\textbf{Student:} I want the kinetic isotope effect for a proton that hops from a surface hydroxyl to a neighbouring lattice oxygen on HfO$_2$. You claim that at high temperature I need no list of vibrational frequencies for the stable modes. Which statement are you defending?

\textbf{Lecturer:} This one. Let $k_H$ and $k_D$ be the rate constants for the light and the heavy isotope, $k_B$ the Boltzmann constant and $T$ the temperature. Then, to order $\hbar^2$,
\begin{equation}
\ln\frac{k_H}{k_D}=\ln\frac{\omega_{bH}}{\omega_{bD}}+\frac{\hbar^2}{24k_B^2T^2}\left(\frac{1}{m_H}-\frac{1}{m_D}\right)(F_R-F_{TS}).
\label{rule}
\end{equation}
Here $m_H$ and $m_D$ are the masses of the substituted atom. The positive number $\omega_b$ is the magnitude of the imaginary angular frequency at the transition state. $F$ is the sum of the three Cartesian diagonal force constants of the substituted atom,
\begin{equation}
F=\frac{\partial^2V}{\partial x^2}+\frac{\partial^2V}{\partial y^2}+\frac{\partial^2V}{\partial z^2},
\end{equation}
taken at the reactant minimum for $F_R$ and at the saddle point for $F_{TS}$.

\textbf{Student:} That depends on my choice of axes. If I tilt them, each of the three second derivatives can change.

\textbf{Lecturer:} Each one can change, but their sum does not. The three derivatives are the diagonal of a symmetric $3\times3$ block of the Hessian. A rotation $O$ turns that block $B$ into $OBO^{T}$, and $\mathrm{Tr}(OBO^{T})=\mathrm{Tr}(BO^{T}O)=\mathrm{Tr}\,B$.

\textbf{Student:} Then state your premises before you use them.

\textbf{Lecturer:} There are four.

First, the nuclei move on one Born--Oppenheimer surface $V$, the same for both isotopes. The barrier height $E_0$, measured from the reactant minimum to the saddle point, and all force constants are therefore independent of isotope.

Second, $N$ atoms can move, and they are bound to a rigid frame that represents the rest of the solid. The frame removes free translation and free rotation. All $3N$ eigenvalues of the Hessian $K_R$ at the reactant minimum are positive. The Hessian $K_{TS}$ at the saddle point has one negative eigenvalue and $3N-1$ positive ones.

Third, $V$ is quadratic around each of these two points, and the reactant is in thermal equilibrium.

Fourth, the rate is the thermal flux through the saddle, where the reaction coordinate separates from the other normal modes. Its transmission probability is that of an inverted parabola, continued to all energies.

The isotopic substitution changes the mass of one atom, and the number of equivalent reaction paths is the same for both isotopes.

\textbf{Student:} Many people would leave out the transmission probability and use plain transition-state theory. Why do you insist on it?

\textbf{Lecturer:} Because it contributes at order $\hbar^2$, the order we are keeping. I will show you what goes missing without it. Start from the flux. Let $\beta=1/(k_BT)$, let $Q_R$ be the reactant partition function with energies counted from the reactant minimum, and let $\varepsilon_n$ be the energies of the $3N-1$ stable modes at the saddle. With $E$ the energy in the reaction coordinate relative to the barrier top,
\begin{equation}
k=\frac{1}{hQ_R}\sum_n\int_{-\infty}^{\infty}P(E)\,e^{-\beta(E_0+\varepsilon_n+E)}\,dE .
\end{equation}
The sum over $n$ is the partition function $Q'_{TS}$ of the stable modes. Hence
\begin{equation}
k=\kappa\,\frac{k_BT}{h}\,\frac{Q'_{TS}}{Q_R}\,e^{-\beta E_0},\qquad
\kappa=\beta\int_{-\infty}^{\infty}P(E)\,e^{-\beta E}\,dE .
\label{tst}
\end{equation}

\textbf{Student:} And $P(E)$?

\textbf{Lecturer:} For an inverted parabola the Schr\"odinger equation gives the known transmission probability
\begin{equation}
P(E)=\frac{1}{1+e^{-2\pi E/(\hbar\omega_b)}} .
\end{equation}
Define $u_b=\beta\hbar\omega_b$ and $s=u_b/(2\pi)$, and substitute $y=2\pi E/(\hbar\omega_b)$. Then
\begin{equation}
\kappa=s\int_{-\infty}^{\infty}\frac{e^{-sy}}{1+e^{-y}}\,dy .
\end{equation}

\textbf{Student:} At large negative $y$ the factor $e^{-sy}$ blows up. Why should that integral exist?

\textbf{Lecturer:} At large negative $y$ the denominator behaves as $e^{-y}$, so the integrand behaves as $e^{(1-s)y}$. That decays when $s<1$. At large positive $y$ it decays as $e^{-sy}$. The integral therefore exists for $0<s<1$, that is, for $u_b<2\pi$, and I take this as a condition on the temperature. Now put $t=1/(1+e^{-y})$. Then $e^{-y}=(1-t)/t$ and $dy=dt/[t(1-t)]$, so
\begin{equation}
\kappa=s\int_0^1t^{-s}(1-t)^{s-1}\,dt=s\,\Gamma(1-s)\Gamma(s)=\frac{\pi s}{\sin\pi s}=\frac{u_b/2}{\sin(u_b/2)} .
\label{kappa}
\end{equation}
The second equality is the beta integral, and the third is the reflection formula of the gamma function.

\textbf{Student:} Fine. The partition functions are where the frequencies come in, and you promised to get rid of them.

\textbf{Lecturer:} They come in first and leave afterwards. For a harmonic mode of angular frequency $\omega$, with $u=\beta\hbar\omega$, the geometric series gives
\begin{equation}
\sum_{n=0}^{\infty}e^{-u(n+1/2)}=\frac{e^{-u/2}}{1-e^{-u}}=\frac{1}{2\sinh(u/2)} .
\end{equation}
The zero-point energy is included. Insert this and (\ref{kappa}) into (\ref{tst}):
\begin{equation}
k=\frac{k_BT}{h}\,e^{-\beta E_0}\,\frac{u_b/2}{\sin(u_b/2)}\,
\frac{\prod_{i=1}^{3N}2\sinh(u_i^R/2)}{\prod_{j=1}^{3N-1}2\sinh(u_j^{TS}/2)} .
\label{full}
\end{equation}
Next, separate from each hyperbolic sine the factor that remains in the classical limit. Define
\begin{equation}
S(u)=\frac{\sinh(u/2)}{u/2},\qquad \sigma(u)=\frac{\sin(u/2)}{u/2},
\end{equation}
both of which tend to 1 as $u\to0$. Since $2\sinh(u/2)=u\,S(u)$, equation (\ref{full}) becomes
\begin{equation}
k=\left[\frac{k_BT}{h}\,e^{-\beta E_0}\,\frac{\prod_iu_i^R}{\prod_ju_j^{TS}}\right]
\left[\frac{\prod_iS(u_i^R)}{\sigma(u_b)\prod_jS(u_j^{TS})}\right].
\label{split}
\end{equation}

\textbf{Student:} The first bracket contains $h$ and the $u$'s contain $\hbar$. How can you call it classical?

\textbf{Lecturer:} Count the powers. The numerator has one more factor $u$ than the denominator, so one factor $\beta\hbar$ survives. Multiplied by $k_BT/h$ it gives $1/(2\pi)$. The first bracket is
\begin{equation}
k_{cl}=\frac{1}{2\pi}\,\frac{\prod_i\omega_i^R}{\prod_j\omega_j^{TS}}\,e^{-\beta E_0},
\end{equation}
with no Planck constant left.

\textbf{Student:} But it still has $6N-1$ frequencies, and every one of them may shift when I put in deuterium.

\textbf{Lecturer:} They may shift, but their products obey a rule. Let $M$ be the diagonal matrix that lists each atomic mass three times. The squared frequencies are the eigenvalues of $M^{-1/2}KM^{-1/2}$, and the product of the eigenvalues is the determinant. At the minimum,
\begin{equation}
\prod_{i=1}^{3N}(\omega_i^R)^2=\frac{\det K_R}{\det M}.
\end{equation}
At the saddle one eigenvalue is $-\omega_b^2$, so
\begin{equation}
-\omega_b^2\prod_{j=1}^{3N-1}(\omega_j^{TS})^2=\frac{\det K_{TS}}{\det M}.
\end{equation}
Divide the first by the magnitude of the second and take the square root:
\begin{equation}
\frac{\prod_i\omega_i^R}{\prod_j\omega_j^{TS}}=\omega_b\sqrt{\frac{\det K_R}{|\det K_{TS}|}} .
\end{equation}
The factor $\det M$ has cancelled, and the determinants of the force constants are the same for both isotopes. Therefore
\begin{equation}
\frac{k_{cl,H}}{k_{cl,D}}=\frac{\omega_{bH}}{\omega_{bD}} .
\label{classical}
\end{equation}

\textbf{Student:} So there is an isotope effect even without quantum mechanics. Could it favour deuterium?

\textbf{Lecturer:} Not under these premises. By the variational principle,
\begin{equation}
-\omega_b^2=\min_v\frac{v^{T}K_{TS}v}{v^{T}Mv}.
\end{equation}
Let $v_D$ be the minimizing vector for deuterium. Its numerator is negative. If I keep $v_D$ and replace $M_D$ by $M_H$, the positive denominator cannot grow, so the quotient cannot rise. The minimum for hydrogen is at least as low, which means $\omega_{bH}\ge\omega_{bD}$.

\textbf{Student:} And from above? I would like to know how large the classical part can be.

\textbf{Lecturer:} Take the minimizing vector $v_H$ for hydrogen and use it as a trial vector for deuterium. Since $m_D>m_H$ and the other masses are unchanged, $v_H^{T}M_Dv_H\le(m_D/m_H)\,v_H^{T}M_Hv_H$. The trial quotient for deuterium then gives $\omega_{bD}^2\ge(m_H/m_D)\,\omega_{bH}^2$. Together,
\begin{equation}
0\le\ln\frac{\omega_{bH}}{\omega_{bD}}\le\frac12\ln\frac{m_D}{m_H}.
\label{bounds}
\end{equation}
The upper bound is reached when the substituted atom alone moves in the unstable mode, because then $\omega_b^2$ is inversely proportional to its mass.

\textbf{Student:} That settles the first term. The second bracket of (\ref{split}) has no determinant rule that I can see.

\textbf{Lecturer:} It has a trace rule, once we expand. From the power series of the hyperbolic sine and the sine,
\begin{equation}
S(u)=1+\frac{u^2}{24}+O(u^4),\qquad \sigma(u)=1-\frac{u^2}{24}+O(u^4).
\end{equation}
Because $\ln(1+a)=a+O(a^2)$, the logarithms are
\begin{equation}
\ln S(u)=\frac{u^2}{24}+O(u^4),\qquad \ln\sigma(u)=-\frac{u^2}{24}+O(u^4).
\end{equation}
Each $u$ is proportional to $\hbar$, so the first omitted terms are of order $\hbar^4$. The logarithm of the second bracket in (\ref{split}) becomes
\begin{equation}
\ln\frac{k}{k_{cl}}=\frac{\beta^2\hbar^2}{24}\left[\sum_i(\omega_i^R)^2-\sum_j(\omega_j^{TS})^2+\omega_b^2\right]+O(\hbar^4).
\label{second}
\end{equation}

\textbf{Student:} Check the sign of $\omega_b^2$ for me. The other saddle frequencies enter with a minus.

\textbf{Lecturer:} The function $\sigma(u_b)$ stands in the denominator, so it contributes $-\ln\sigma(u_b)=+u_b^2/24$. The stable saddle modes contribute $-\ln S=-u^2/24$. This difference in sign is what we need. The sum of the eigenvalues of $M^{-1/2}KM^{-1/2}$ is its trace. With $a$ running over the $3N$ Cartesian coordinates,
\begin{equation}
\sum_i(\omega_i^R)^2=\sum_a\frac{(K_R)_{aa}}{m_a},\qquad
\sum_j(\omega_j^{TS})^2-\omega_b^2=\sum_a\frac{(K_{TS})_{aa}}{m_a}.
\label{trace}
\end{equation}
The combination on the right is the one that appears, with a minus sign, in (\ref{second}). Hence
\begin{equation}
\ln\frac{k}{k_{cl}}=\frac{\beta^2\hbar^2}{24}\sum_a\frac{(K_R)_{aa}-(K_{TS})_{aa}}{m_a}+O(\hbar^4).
\label{correction}
\end{equation}

\textbf{Student:} This sum still runs over every atom in the slab.

\textbf{Lecturer:} It does for one isotope. Now subtract the deuterium expression from the hydrogen expression. Each coordinate of an atom whose mass has not changed gives the same term in both, and it cancels. The three coordinates of the substituted atom remain:
\begin{equation}
\ln\frac{k_H}{k_{cl,H}}-\ln\frac{k_D}{k_{cl,D}}=\frac{\beta^2\hbar^2}{24}\left(\frac1{m_H}-\frac1{m_D}\right)(F_R-F_{TS})+O(\hbar^4).
\end{equation}
Add the logarithm of (\ref{classical}) and replace $\beta$ by $1/(k_BT)$. This is (\ref{rule}).

\textbf{Student:} You still owe me the result without tunnelling.

\textbf{Lecturer:} Set $\kappa=1$ in (\ref{tst}). The factor $(u_b/2)/\sin(u_b/2)=1/\sigma(u_b)$ is then absent, and (\ref{second}) loses its term $+\omega_b^2$. The right-hand side of (\ref{rule}) acquires the additional term
\begin{equation}
-\frac{\hbar^2}{24k_B^2T^2}\left(\omega_{bH}^2-\omega_{bD}^2\right).
\end{equation}
By (\ref{bounds}) this term is zero or negative. Without the transmission factor, the second-order correction no longer depends on the force constants of the substituted atom alone, because $\omega_b$ depends on the coupling to its neighbours.

\textbf{Student:} Doesn't the same objection hit your own formula? The coupling between the proton and the oxygen atoms sits in off-diagonal force constants, and $F$ ignores them.

\textbf{Lecturer:} Those constants enter through $\omega_{bH}/\omega_{bD}$ in the first term. They are absent from the second term because a trace contains no off-diagonal elements. The two terms also separate by temperature. The first is independent of $T$, and the second is proportional to $1/T^2$. To this order, a plot of $\ln(k_H/k_D)$ against $1/T^2$ is a straight line with intercept $\ln(\omega_{bH}/\omega_{bD})$ and slope
\begin{equation}
\frac{\hbar^2}{24k_B^2}\left(\frac1{m_H}-\frac1{m_D}\right)(F_R-F_{TS}).
\end{equation}
The slope is positive when the atom is held more stiffly in the reactant than at the saddle, and negative in the opposite case.

\textbf{Student:} Then give me numbers for the hydroxyl.

\textbf{Lecturer:} We take a model of proton transfer on HfO$_2$ at 1000 K. Three atoms move: the proton, the donor oxygen 1 and the acceptor oxygen 2. Let $x,y,z$ be the proton's displacements from the stationary point in question, and let $\mathbf r_1$ and $\mathbf r_2$ be those of the oxygen atoms. The $x$ axis points from donor to acceptor. Each oxygen is tied to the rigid lattice by an isotropic spring $g$. Apart from constants,
\begin{equation}
V_R=\frac{k_s}{2}(x-x_1)^2+\frac{k_p}{2}\left[(y-y_1)^2+(z-z_1)^2\right]+\frac g2\left(\mathbf r_1^2+\mathbf r_2^2\right),
\end{equation}
and, with the midpoint $\mathbf X=(\mathbf r_1+\mathbf r_2)/2$,
\begin{equation}
V_{TS}=-\frac{k_n}{2}(x-X)^2+\frac{k_t}{2}\left[(y-Y)^2+(z-Z)^2\right]+\frac g2\left(\mathbf r_1^2+\mathbf r_2^2\right).
\end{equation}
The assumed parameters are $k_s=$ 45, $k_p=$ 2.5, $k_n=$ 6, $k_t=$ 5 and $g=$ 12, all in eV\,\AA$^{-2}$. The masses are $m_H=$ 1.00783, $m_D=$ 2.01410 and $m_O=$ 15.9949 amu.

\textbf{Student:} The force constants for the rule I can read off. Differentiating twice with respect to the proton's coordinates gives
\begin{equation}
F_R=k_s+2k_p,\qquad F_{TS}=-k_n+2k_t .
\end{equation}
That is 50 and 4 eV\,\AA$^{-2}$. The negative curvature along the path belongs in $F_{TS}$, I take it.

\textbf{Lecturer:} Yes, because the trace in (\ref{trace}) includes it. For $\omega_b$ we need the motion along $x$ at the saddle. The difference $x_1-x_2$ decouples and is stable. The proton, of mass $m$, couples to the midpoint $X$, which carries mass $2m_O$ and spring constant $2g$. For motion proportional to $e^{\omega t}$, Newton's equations read
\begin{equation}
(k_n-m\omega^2)\,x=k_nX,\qquad (k_n-2g-2m_O\omega^2)\,X=k_nx .
\end{equation}
A nonzero solution requires $(k_n-m\omega^2)(k_n-2g-2m_O\omega^2)=k_n^2$, or
\begin{equation}
2mm_O\,\omega^4-B\,\omega^2-2gk_n=0,\qquad B=2m_Ok_n+m(k_n-2g).
\end{equation}
The product of the two roots for $\omega^2$ is negative, so one root is positive:
\begin{equation}
\omega_b^2=\frac{B+\sqrt{B^2+16\,m\,m_O\,g\,k_n}}{4mm_O}.
\end{equation}

\textbf{Student:} With $m=m_H$ I get $\omega_{bH}/(2\pi c)=$ 1290 cm$^{-1}$, where $c$ is the speed of light, and with $m=m_D$ I get 922.6 cm$^{-1}$. The first term of (\ref{rule}) is 0.335. The second is 0.535.

\textbf{Lecturer:} Their sum is 0.870, so the rule gives $k_H/k_D=$ 2.39 for this model.

\textbf{Student:} The hydroxyl stretch has a large $u$. How much did we lose by stopping at $\hbar^2$?

\textbf{Lecturer:} We can evaluate (\ref{full}) for the same model with all nine modes of each isotope. The largest $u$ among them is that of the O--H stretch in the reactant, 5.17. It lies below $2\pi$, where the power series of $\ln S$ and $\ln\sigma$ converge, since the zeros of $S$ and $\sigma$ nearest the origin have $|u|=2\pi$. Equation (\ref{full}) gives $\ln(k_H/k_D)=$ 0.756, or $k_H/k_D=$ 2.13. The second-order rule therefore overestimates the ratio of this harmonic model at 1000 K, and the difference of 0.11 in the logarithm is the sum of all terms of order $\hbar^4$ and higher.

$\ln(k_H/k_D)$ is plotted here against $1/T^2$, in units of its value at 1000 K, with the force constants and masses of the model held fixed. The rule and the full harmonic result both start from the classical term 0.335 in the high-temperature limit. On cooling, the full result bends away below the straight line of the rule, and the gap widens.

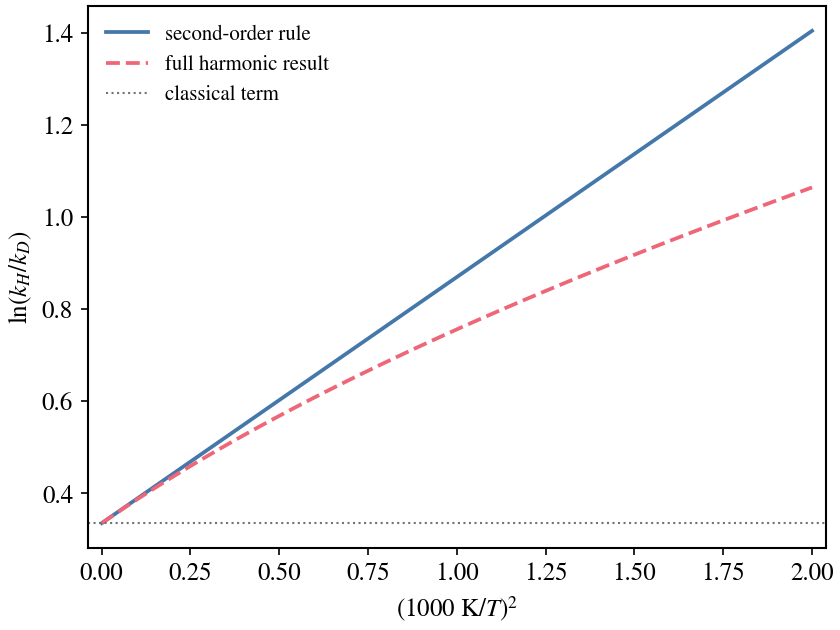

